# Weighing an impurity with a phonon

In a model crystal of masses and springs, 1% of the atoms are isolated impurities that differ only in mass. They shift a phonon's frequency and scatter it into other waves, so its amplitude decays at the rate $\Gamma/2$. The black curve includes every return of the scattered wave to an impurity.

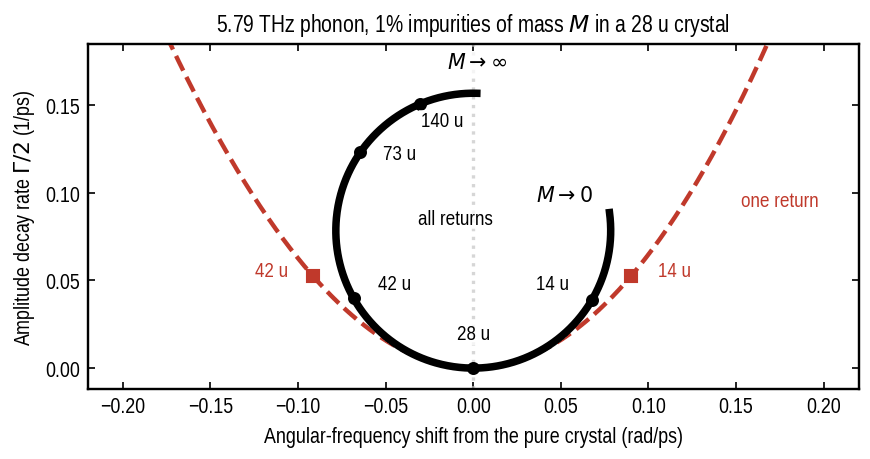

**Examiner:** A spectrum puts the phonon 0.05 rad/ps below its pure-crystal frequency. What is the impurity's mass?

**Student:** On the black curve, between 28 and 42 u.

**Examiner:** Go straight up from there.

**Student:** I meet the curve again, between two much heavier masses. The shift alone allows both answers.

**Examiner:** Now a second experiment times the decay: the amplitude falls to $1/e$ in about 7 ps.

**Student:** Then $\Gamma/2 \approx 1/7 \approx 0.14$ per ps. That picks the upper crossing, so the impurity is the heavy one.

**Examiner:** Why does the shift nearly vanish as $M\to\infty$?

**Student:** Such an atom stands still. At this frequency, a force on one site moves it about a quarter cycle late. So the force that holds the atom still is a quarter cycle out of step with the incoming wave. It drains the wave but hardly changes its frequency.